# The sign of a coupling need not set the direction of the shift

An excited state in linear response has two parts: excitation amplitudes $X$ and de-excitation amplitudes $Y$. The Tamm-Dancoff approximation drops $Y$. Many people expect that restoring it raises the energy when the coupling $b$ between the two parts is positive and lowers it when $b$ is negative.

H₂ at a bond length of 0.75 Å, computed with the PBE0 functional in a 6-31G** basis, offers both signs. Each curve keeps the Tamm-Dancoff $X$ and sets $Y=tX$. The ground state is stable here, so the full response energy (dashed) is the lowest value the energy quotient can reach when $X$ and $Y$ are both free.

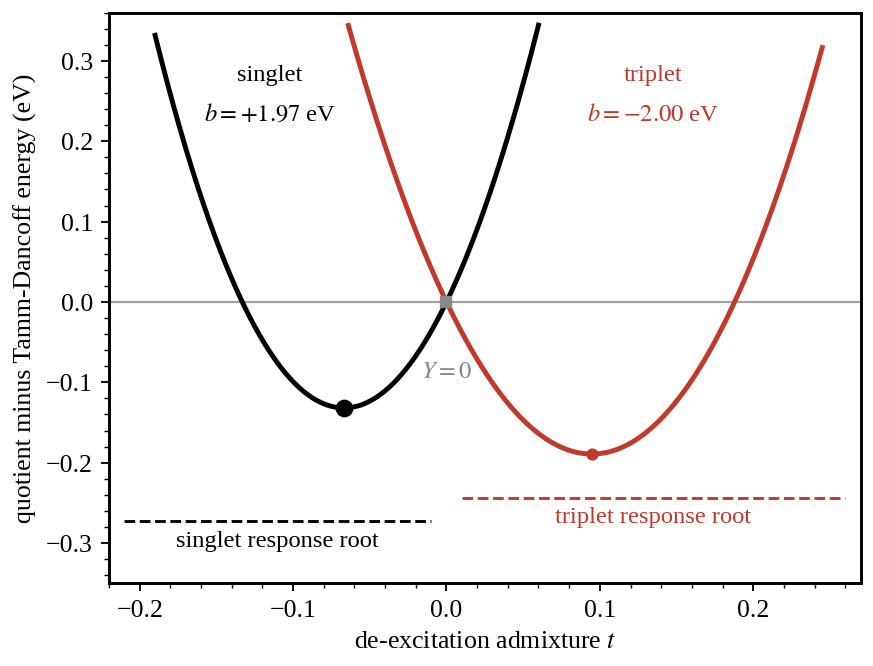

Read to about 0.005 in $t$ and 0.01 eV in energy:

| | singlet | triplet |
|---|---|---|
| $t$ at the minimum | −0.065 | 0.095 |
| energy at the minimum (eV) | −0.13 | −0.19 |
| dashed line (eV) | −0.27 | *read it yourself* |

The first row answers the expectation. At the grey square the curves slope in opposite directions, as the signs of $b$ demand. But $t$ is free to take either sign, so each state moves to the side where its own curve descends. The sign of $b$ decides the sign of the admixture, and the energy falls in both cases.

**Why the depths differ.** The two couplings are almost equally strong, yet the triplet minimum is deeper. For small $t$ the curves follow

$$2bt+2at^2,$$

where $a$ is the Tamm-Dancoff energy itself. The first term is the gain from the coupling, the second the price of the admixture. The minimum lies at $t=-b/2a$, so the table gives $a$ even though the plot has subtracted it:

$$a\approx\frac{1.97}{2\times0.065}\approx15\ \text{eV (singlet)},\qquad a\approx\frac{2.00}{2\times0.095}\approx11\ \text{eV (triplet)}.$$

The triplet pays a lower price for each bit of de-excitation, so it takes in more and gains more.

**What is still missing.** Now fill the empty cell and divide each minimum by its dashed line. The singlet has covered about half of its full lowering, the triplet more than three quarters. The order has changed as well: the state with the shallower minimum has the larger total shift. The rest of the lowering comes from letting $X$ and $Y$ vary freely, so that $Y$ need no longer be a scaled copy of $X$. Two numbers per state, $a$ and $b$, therefore explain the two minima, but they can't rank the full shifts.